\section*{The ideal-mixture assumption in the reactive heat capacity}

A gas that dissociates on heating takes up heat both to warm its particles and to break their bonds. We derive the second contribution, mark the steps that treat the gas as ideal, and find the first correction from forces between the particles. At each prompt, write down your answer before reading on.

\subsection*{A result that needs no equation of state}

Take a closed, homogeneous gas in which the single reaction $\mathrm{A_2}\rightleftharpoons\mathrm{A}+\mathrm{A}$ stays at equilibrium. Extensive quantities are counted per initial mole of $\mathrm{A_2}$. At degree of dissociation $\alpha$, the amounts of molecules (index $m$) and atoms (index $a$) are $1-\alpha$ and $2\alpha$, with total $n=1+\alpha$.

The Gibbs energy $G$, enthalpy $H$ and entropy $S$ are functions of $T$, $p$ and $\alpha$, and a prime denotes $\partial/\partial\alpha$ at fixed $T$ and $p$. The reaction enthalpy is $\Delta H=H'$ and the curvature is $G_2=G''$. Equilibrium means $G'=0$, and we take it to be stable, with $G_2>0$.

\begin{quote}
\textbf{Predict.} The condition $G'=0$ holds at each temperature. What does its temperature derivative say about $d\alpha/dT$?
\end{quote}

Since $\partial G/\partial T=-S$, differentiation at fixed $p$ gives $G_2\,d\alpha/dT=S'$. From $G'=H'-TS'=0$ we have $S'=\Delta H/T$, so
\begin{equation}
\frac{d\alpha}{dT}=\frac{\Delta H}{TG_2}.
\label{eq:slope}
\end{equation}
The equilibrium heat capacity is $dH/dT=(\partial H/\partial T)_{p,\alpha}+\Delta H\,d\alpha/dT$. Its first term is the heat capacity at frozen composition, and the reactive part is therefore
\begin{equation}
C_r=C_p^{\mathrm{eq}}-C_p^{\mathrm{frozen}}=\frac{(\Delta H)^2}{TG_2}\ge 0.
\label{eq:general}
\end{equation}
No equation of state has been used so far.

\subsection*{Where ideality enters}

Now assume an ideal mixture, with chemical potentials $\mu_i=\mu_i^\circ(T)+RT\ln(y_ip/p^\circ)$, mole fractions $y_i$ and standard pressure $p^\circ=1$~bar. Define the equilibrium constant by $RT\ln K=\mu_m^\circ-2\mu_a^\circ$. The slope $G'=2\mu_a-\mu_m$ becomes
\begin{equation}
G_{\mathrm{id}}'=RT\ln\frac{4\alpha^2\,p}{(1-\alpha^2)\,Kp^\circ}.
\label{eq:ideal}
\end{equation}

\begin{quote}
\textbf{Predict.} To evaluate Eq.~\eqref{eq:general} you need three ingredients from Eq.~\eqref{eq:ideal}. Which are they?
\end{quote}

The first is the composition, from the zero of the slope:
\begin{equation}
\alpha_0=\left(\frac{K}{K+4p/p^\circ}\right)^{1/2}.
\end{equation}
The second is the reaction enthalpy. The Gibbs--Helmholtz relation gives $\Delta H=RT^2\,d\ln K/dT=\Delta H^\circ$, independent of $\alpha$ and $p$. The third is the curvature,
\begin{equation}
G_{\mathrm{id}}''=\frac{RT}{f(\alpha)},\qquad f(\alpha)=\frac{\alpha(1-\alpha^2)}{2}.
\end{equation}
With $x=\Delta H^\circ/RT$, the ideal value of $C_r$ is
\begin{equation}
C_0=Rx^2f(\alpha_0)=R\left(\frac{\Delta H^\circ}{RT}\right)^2\frac{\alpha_0(1-\alpha_0^2)}{2}.
\label{eq:C0}
\end{equation}

At fixed volume the same steps apply to the Helmholtz energy. Its slope is $RT\ln[4\alpha^2/(1-\alpha)]$ plus terms independent of $\alpha$, so its curvature is $RT(2-\alpha)/[\alpha(1-\alpha)]$, and
\begin{equation}
C_V^{\mathrm{react}}=R\left(\frac{\Delta U}{RT}\right)^2\frac{\alpha_0(1-\alpha_0)}{2-\alpha_0},\qquad \Delta U=\Delta H^\circ-RT.
\end{equation}
From here on we work at fixed pressure and take $\Delta H^\circ$ to be positive and independent of temperature.

\begin{quote}
\textbf{Predict.} The factor $f$ is largest at $\alpha=3^{-1/2}$, where $f'=(1-3\alpha^2)/2$ vanishes. Does $C_0(T)$ peak before or after the gas reaches this composition?
\end{quote}

It peaks before, because $x^2$ falls on heating. Equation~\eqref{eq:slope} gives $T\,d\alpha_0/dT=xf$, so $d\ln C_0/d\ln T=xf'-2$. The peak satisfies
\begin{equation}
xf'=2,\qquad\text{that is,}\qquad \alpha_0^2=\frac{1}{3}\left(1-\frac{4}{x}\right),
\label{eq:peak}
\end{equation}
with $x$ taken at the peak temperature. This composition tends to $3^{-1/2}$ for large $x$.

\subsection*{Dropping the assumption}

Keep the second virial term in the volume of the mixture:
\begin{equation}
V=\frac{nRT}{p}+b,\qquad
b=\frac{(1-\alpha)^2B_{mm}+4\alpha(1-\alpha)B_{ma}+4\alpha^2B_{aa}}{1+\alpha}.
\label{eq:b}
\end{equation}
The excess volume $b$ is $n\sum_{ij}y_iy_jB_{ij}$ written out. In our model the chemical bond is counted in $K$, and the remaining interaction is that of hard spheres with diameters $\sigma_m$ and $\sigma_a$. Their virial coefficients are independent of temperature:
\begin{equation}
B_{ij}=\frac{2\pi}{3}N_A\left(\frac{\sigma_i+\sigma_j}{2}\right)^3.
\end{equation}
We take $pB_{ij}/RT\ll1$ and work to first order in these ratios. At fixed $T$ and $\alpha$ we have $\partial G/\partial p=V$, and the mixture becomes ideal as $p\to0$. Integration over pressure gives
\begin{equation}
G=G_{\mathrm{id}}+p\,b(\alpha).
\end{equation}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:general} still holds. Which of its three ingredients change?
\end{quote}

All three change. The term $pb$ does not depend on $T$, so it adds nothing to $S$ and adds $pb$ to $H$. Thus
\begin{equation}
\Delta H=\Delta H^\circ+pb',\qquad G_2=\frac{RT}{f(\alpha)}+pb''.
\end{equation}
The equilibrium condition is now $G_{\mathrm{id}}'+pb'=0$. Put $\alpha=\alpha_0+\delta\alpha$ at the same $T$ and $p$, and expand $G_{\mathrm{id}}'$ to first order as $(RT/f)\,\delta\alpha$:
\begin{equation}
\delta\alpha=-\frac{p}{RT}\,fb'.
\end{equation}

\begin{quote}
\textbf{Predict.} Assemble the relative change of $C_r$, remembering that $f$ in the curvature is evaluated at the shifted composition. How many terms do you get?
\end{quote}

There are three. At fixed $T$, Eq.~\eqref{eq:general} gives $\delta\ln C_r=2\,\delta\ln\Delta H-\delta\ln G_2$, where
\begin{equation}
\delta\ln\Delta H=\frac{p}{RT}\frac{b'}{x},\qquad
\delta\ln G_2=-\frac{f'}{f}\,\delta\alpha+\frac{p}{RT}\,fb''.
\end{equation}
Inserting $\delta\alpha$ yields the first correction,
\begin{equation}
\frac{\delta C_r}{C_0}=\frac{p}{RT}\left(\frac{2b'}{x}-f'b'-fb''\right),
\label{eq:corr}
\end{equation}
with all functions evaluated at $\alpha_0$. In order, we call these the enthalpy, composition and curvature terms.

To find the derivatives of $b$, substitute $\alpha=n-1$ in Eq.~\eqref{eq:b}. The result is $Ln+4D/n$ plus a constant, so
\begin{equation}
b'=L-\frac{4D}{n^2},\qquad b''=\frac{8D}{n^3},
\end{equation}
where $L=B_{mm}-4B_{ma}+4B_{aa}$ and
\begin{equation}
D=B_{mm}-2B_{ma}+B_{aa}=\frac{\pi}{2}N_A(\sigma_m+\sigma_a)(\sigma_m-\sigma_a)^2.
\end{equation}

\begin{quote}
\textbf{Predict.} Apply Eq.~\eqref{eq:corr} at the peak of $C_0$. Can you tell the sign of the correction without knowing the diameters?
\end{quote}

By Eq.~\eqref{eq:peak}, the enthalpy and composition terms cancel there. The displacement of the peak affects its height at second order, since $dC_0/dT=0$ at the peak. The first-order change in height is therefore
\begin{equation}
\frac{\delta C_{\max}}{C_{\max}}=-\frac{p}{RT}\,\frac{8fD}{n^3}\le0.
\label{eq:height}
\end{equation}
Unequal spheres lower the peak, and equal spheres leave its height unchanged at this order.

To see why the two terms cancel, write $\ln K=\Delta S^\circ/R-x$, with constant standard reaction entropy $\Delta S^\circ$. Then $C_0$ depends on temperature through $x$ alone. A constant $b'$ adds $pb'$ to $\Delta H^\circ$, which rescales the temperature axis and preserves the height of the curve.

\subsection*{The size of the correction in a model of hydrogen}

Consider $\mathrm{H_2}\rightleftharpoons\mathrm{H}+\mathrm{H}$ at $T=3800$~K and $p=1$~bar. We use the assumed parameters $\Delta H^\circ=460$~kJ/mol, $K=1.2$ at this temperature, $\sigma_m=0.30$~nm and $\sigma_a=0.20$~nm. The numbers that follow are results of this model.

The ideal mixture has $x=14.6$, $\alpha_0=0.480$, $f=0.185$ and $f'=0.154$, giving $C_0=326$~J/(mol\,K). Equation~\eqref{eq:peak} places the peak at 3815~K, where $\alpha_0=0.491$. The virial coefficients $B_{mm}$, $B_{ma}$ and $B_{aa}$ are 34.1, 19.7 and 10.1~cm$^3$/mol.

\begin{quote}
\textbf{Predict.} The ideal molar volume is $RT/p=0.316$~m$^3$/mol, so $pB_{mm}/RT$ is 108 parts per million (ppm). Will the relative correction be larger or smaller than this?
\end{quote}

The derivatives are $b'=-13.0$~cm$^3$/mol and $b''=11.7$~cm$^3$/mol. Because $b'<0$, the interaction lowers the reaction enthalpy and increases the dissociation. Equation~\eqref{eq:corr} gives:

\begin{center}
\begin{tabular}{lr}
\hline
Term & Contribution to $\delta C_r/C_0$ (ppm)\\
\hline
Enthalpy & $-5.67$\\
Composition & $6.35$\\
Curvature & $-6.82$\\
\hline
Sum & $-6.14$\\
\hline
\end{tabular}
\end{center}

The magnitude of the sum is less than a tenth of $pB_{mm}/RT$. This close to the peak, the first two terms cancel to less than a fifth of either, and the curvature term carries the factor $f$. At the peak itself, Eq.~\eqref{eq:height} gives $-6.70$~ppm.

The sum meets the curvature term at the peak of $C_0$, 3815~K, where the other two terms cancel. The plot follows the three terms of Eq.~\eqref{eq:corr} and their sum against temperature at $p=1$~bar, with $\Delta H^\circ$ and the diameters fixed and $K$ varying as $\ln K=\Delta S^\circ/R-x$. Far from the peak the composition term dominates, making the correction positive on the cold side and negative on the hot side.

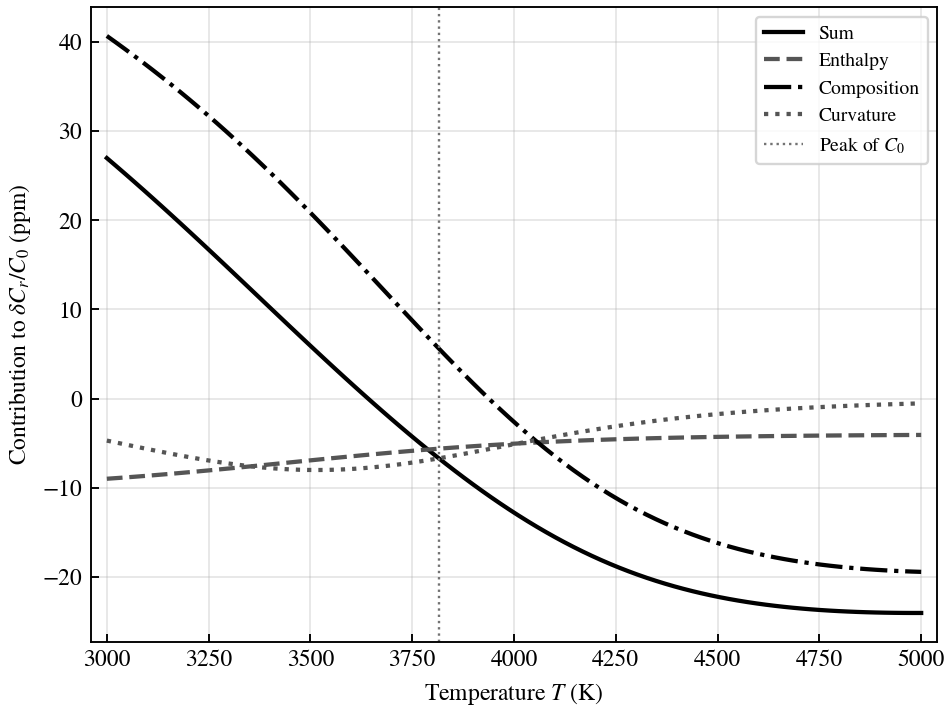

For a single reaction at equilibrium, with constant $\Delta H^\circ$ and hard-sphere interactions kept to first order, dropping ideality thus lowers the model's reactive heat capacity at 3800~K and 1~bar by 2.0~mJ/(mol\,K), out of 326~J/(mol\,K).